# Fourth-order splitting for a sodium condensate: limits and scaling

## Model and dimensionless groups

Take the Gross–Pitaevskii equation $i\hbar\partial_t\psi=(T+V)\psi$ with density $\rho|\psi|^2$, scattering length $a_s>0$ and

$$T=-\frac{\hbar^2\nabla^2}{2m},\qquad V=\tfrac12m\omega^2r^2+\mu|\psi|^2,\qquad \mu=\frac{4\pi\hbar^2a_s\rho}{m}.$$

The $T$ flow is a phase in Fourier space. The $V$ flow conserves $|\psi|$, so it is a phase in position space. Both run in either direction of time.

Add a step $\Delta t$ and a wavenumber cutoff $k_c$, with $E_c=\hbar^2k_c^2/2m$. The six quantities $\hbar,m,\omega,\mu,k_c,\Delta t$ involve three base dimensions and leave three groups:

$$\tau=\omega\Delta t,\qquad \beta=E_c\Delta t/\hbar,\qquad \sigma=\mu/E_c.$$

## Order conditions

Let $A,B$ be the Lie generators of the $T,V$ flows in the time $\omega t$; expansions are formal series on smooth solutions. Since $S_2(\tau)=e^{\tau B/2}e^{\tau A}e^{\tau B/2}$ obeys $S_2(-\tau)=S_2(\tau)^{-1}$, its logarithm is odd: $\tau(A+B)+\tau^3D+O(\tau^5)$. A palindromic product shares this symmetry, so

$$\ln\prod_iS_2(x_i\tau)=\tau(A+B)\sum_ix_i+\tau^3D\sum_ix_i^3+O(\tau^5).$$

It is fourth order if $\sum x_i=1$ and $\sum x_i^3=0$. Put $n$ equal weights $p$ on each side of a central weight $q$. With $s=(2n)^{1/3}$,

$$p=\frac1{s^3-s},\qquad q=1-2np=-\frac1{s^2-1}.$$

- Triple jump, $n=1$: $p=1/(2-2^{1/3})$ = 1.3512, $q$ = −1.7024.
- Suzuki five-step, $n=2$: $p=1/(4-4^{1/3})$ = 0.41449, $q$ = −0.65796.
- Large $n$: $q=-s^{-2}(1+s^{-2}+\dots)$ shrinks but stays negative.

## Negative steps are necessary

Let $\prod_je^{b_j\tau B}e^{a_j\tau A}$, with real coefficients, have order three or higher for arbitrary $A,B$. The running sums $u$ of the $a_j$ and $v$ of the $b_j$ trace a staircase from $(0,0)$ to $(1,1)$.

The words $BBA$ and $AAB$ have coefficients $\frac12\int v^2du$ and $\frac12\int u^2dv$. Both must equal $1/6$, as in $e^{A+B}$. Integration by parts gives

$$\int(u-v)^2du=\int v^2du+\int u^2dv-\frac23=0.$$

Each $a_j>0$ contributes a strictly positive amount, and $\sum a_j=1$, so some $a_j<0$. Exchanging $u$ and $v$ shows that some $b_j<0$: both $T$ and $V$ take a backward step.

In real time that $T$ step is unitary. In imaginary time it multiplies the cutoff mode by $e^{|a_j|\beta}$.

## Small and large $\tau$

Take a localised cloud without cutoff. Its mean position and momentum, in oscillator units, obey $X\to X+\tau P$ under $T$ and $P\to P-\tau X$ under $V$, because the mean interaction force $\propto\int|\psi|^2\nabla|\psi|^2d^3r$ vanishes. For any $\mu$, and $|\tau|<2$, $S_2$ acts as

$$\begin{pmatrix}1-\tau^2/2&\tau\\-\tau(1-\tau^2/4)&1-\tau^2/2\end{pmatrix}=\begin{pmatrix}\cos\theta&e^\eta\sin\theta\\-e^{-\eta}\sin\theta&\cos\theta\end{pmatrix},$$

$$\theta=2\arcsin\frac\tau2=\tau+\frac{\tau^3}{24}+\frac{3\tau^5}{640}+\dots,\qquad \eta=-\tfrac12\ln\left(1-\frac{\tau^2}4\right)=\frac{\tau^2}8+\dots$$

**Small $\tau$.** The relative frequency error of $S_2$ is $\tau^2/24$ at leading order. For a composition, with subscripts marking the steps $p\tau$ and $q\tau$, the half-trace is

$$\cos\Theta=\cos(2n\theta_p+\theta_q)-[\cosh(\eta_p-\eta_q)-1]\sin2n\theta_p\,\sin\theta_q.$$

Expansion gives $\Theta/\tau-1=C_n\tau^4+O(\tau^6)$, with

$$C_n=\frac{3(2np^5+q^5)}{640}+\frac{npq(p^2-q^2)^2}{64}=-\frac1{80s^2(s^2-1)^4}.$$

**Large $\tau$.** The half-trace is a polynomial in $\tau$. It first leaves $[-1,1]$ at a step $\tau_{\max}$, where exponential growth begins. For $S_2$, $\tau_{\max}=2$, and the growth factor per step tends to $\tau^2-2+O(\tau^{-2})$.

## Cost and stage number

Fix a relative frequency error $\epsilon\to0$. Per unit $\omega t$, $S_2$ needs $(24\epsilon)^{-1/2}$ stages and a composition needs $w_n\epsilon^{-1/4}$, where

$$w_n=(2n+1)|C_n|^{1/4}=\frac{\sqrt s}{80^{1/4}}\left[1+\frac1{s(s-1)}\right].$$

This grows as $n^{1/6}$ at large $n$. Its minimum lies at $s^2-3s+1=0$, and the best integer is $n=9$: $w_1$ = 1.52, $w_2$ = 0.873, $w_9$ = 0.669.

The leading-order costs cross at $\epsilon_*=1/(576w_n^4)$; below it, fourth order is cheaper.

## Small and large $\sigma$

Now take a uniform gas without trap, $\psi=e^{-i\mu t/\hbar}[1+z\cos(\mathbf k_c\cdot\mathbf r)]$, and linearise in $z$. With $\gamma=\sigma\beta$, a $T$ step gives $z\to e^{-ia_j\beta}z$ and a $V$ step gives $z\to z-ib_j\gamma(z+z^*)$. Let $\beta_{\max}$ mark this mode's first instability as $\Delta t$ grows.

**Small $\sigma$.** To first order in $\gamma$, near $\beta=\pi$,

$$z\to e^{-i\beta}[(1-i\gamma)z-i\gamma Gz^*],\qquad G=\int e^{2\pi iu}dv.$$

The full map has unit determinant, so its half-trace is $\sqrt{1+\gamma^2|G|^2}\cos(\beta+\gamma)$ at leading order near resonance. Provided $G\neq0$, this falls below $-1$ for $|\beta+\gamma-\pi|<\gamma|G|$, hence

$$\beta_{\max}=\pi[1-(1+|G|)\sigma+O(\sigma^2)].$$

For $G\neq0$, as in the three schemes tabulated below, the limit is $\pi$ whatever the order.

**Large $\sigma$.** With $X=\operatorname{Re}z$ and $P=\operatorname{Im}z/\sqrt{2\sigma}$, the steps become the oscillator steps with $\tau\to\beta\sqrt{2\sigma}$. Therefore

$$\beta_{\max}=\frac{\tau_{\max}}{\sqrt{2\sigma}}[1+O(1/\sigma)].$$

For $S_2$ the half-trace is $\cos\beta-\gamma\sin\beta$. The threshold $\sigma\beta\tan(\beta/2)=1$ then gives $\beta_{\max}=\sqrt{2/\sigma}\,[1-1/(12\sigma)+\dots]$.

The two leading asymptotes cross at $\sigma_*=\tau_{\max}^2/2\pi^2$.

## Numbers for a model sodium condensate

Take $m$ = 23 amu and the assumed values $\omega/2\pi$ = 100 Hz, $a_s$ = 3 nm and $\rho$ = 10¹⁴ cm⁻³. Choose $k_c$ = 10⁷ m⁻¹ and $\epsilon$ = 1 × 10⁻¹⁰. Then $\mu/2\pi\hbar$ = 1660 Hz and $\sigma$ = 0.0754, below each $\sigma_*$.

The step $\Delta t_{\rm acc}$ follows from the leading frequency error in the trap. The step $\Delta t_{\rm stab}=\hbar\beta_{\max}/E_c$ uses the numerical threshold of the uniform-gas half-trace.

| | $S_2$ | Triple jump | Suzuki |
|---|---|---|---|
| $C_n$ | – | −0.0661 | −9.30 × 10⁻⁴ |
| $\epsilon_*$ | – | 3.24 × 10⁻⁴ | 0.00299 |
| $\tau_{\max}$ | 2 | 1.57 | 2.72 |
| $\lvert G\rvert$ | 1 | 1.56 | 0.414 |
| $\sigma_*$ | 0.203 | 0.125 | 0.375 |
| $\Delta t_{\rm acc}$ (µs) | 0.0780 | 9.92 | 28.8 |
| $\Delta t_{\rm stab}$ (µs) | 19.8 | 19.5 | 20.7 |
| Stages per ms at the smaller step | 1.28 × 10⁴ | 302 | 242 |

In this model accuracy limits $S_2$ and the triple jump, while stability limits the Suzuki scheme. Suzuki's remains the cheapest of the three, but its advantage over the triple jump drops from a factor $w_1/w_2$ = 1.74 to 1.25.

Compared at equal error $\epsilon$, with $\sigma$ = 0.0754 and each step the smaller of $\Delta t_{\rm acc}$ and $\Delta t_{\rm stab}$, each of the three schemes is the cheapest for this condensate in one range of the plot. The stages per ms fall as $\epsilon^{-1/2}$ for $S_2$ and as $\epsilon^{-1/4}$ for the compositions, then level off where stability sets the step. The triple jump therefore undercuts Suzuki's scheme above $\epsilon$ = 2.4 × 10⁻¹⁰, and $S_2$ undercuts both above 6.9 × 10⁻⁷, far below the crossings $\epsilon_*$ found from accuracy alone.

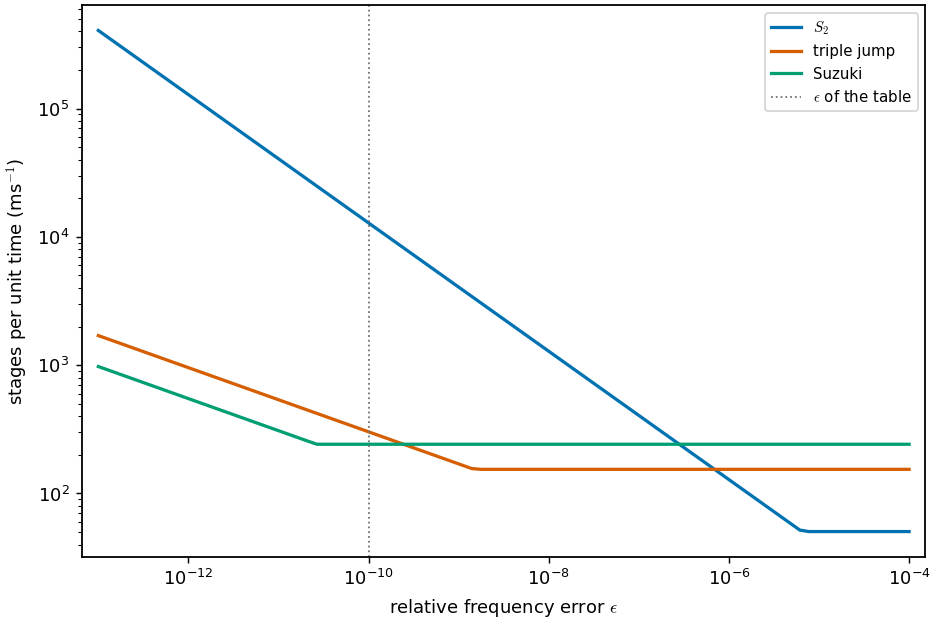

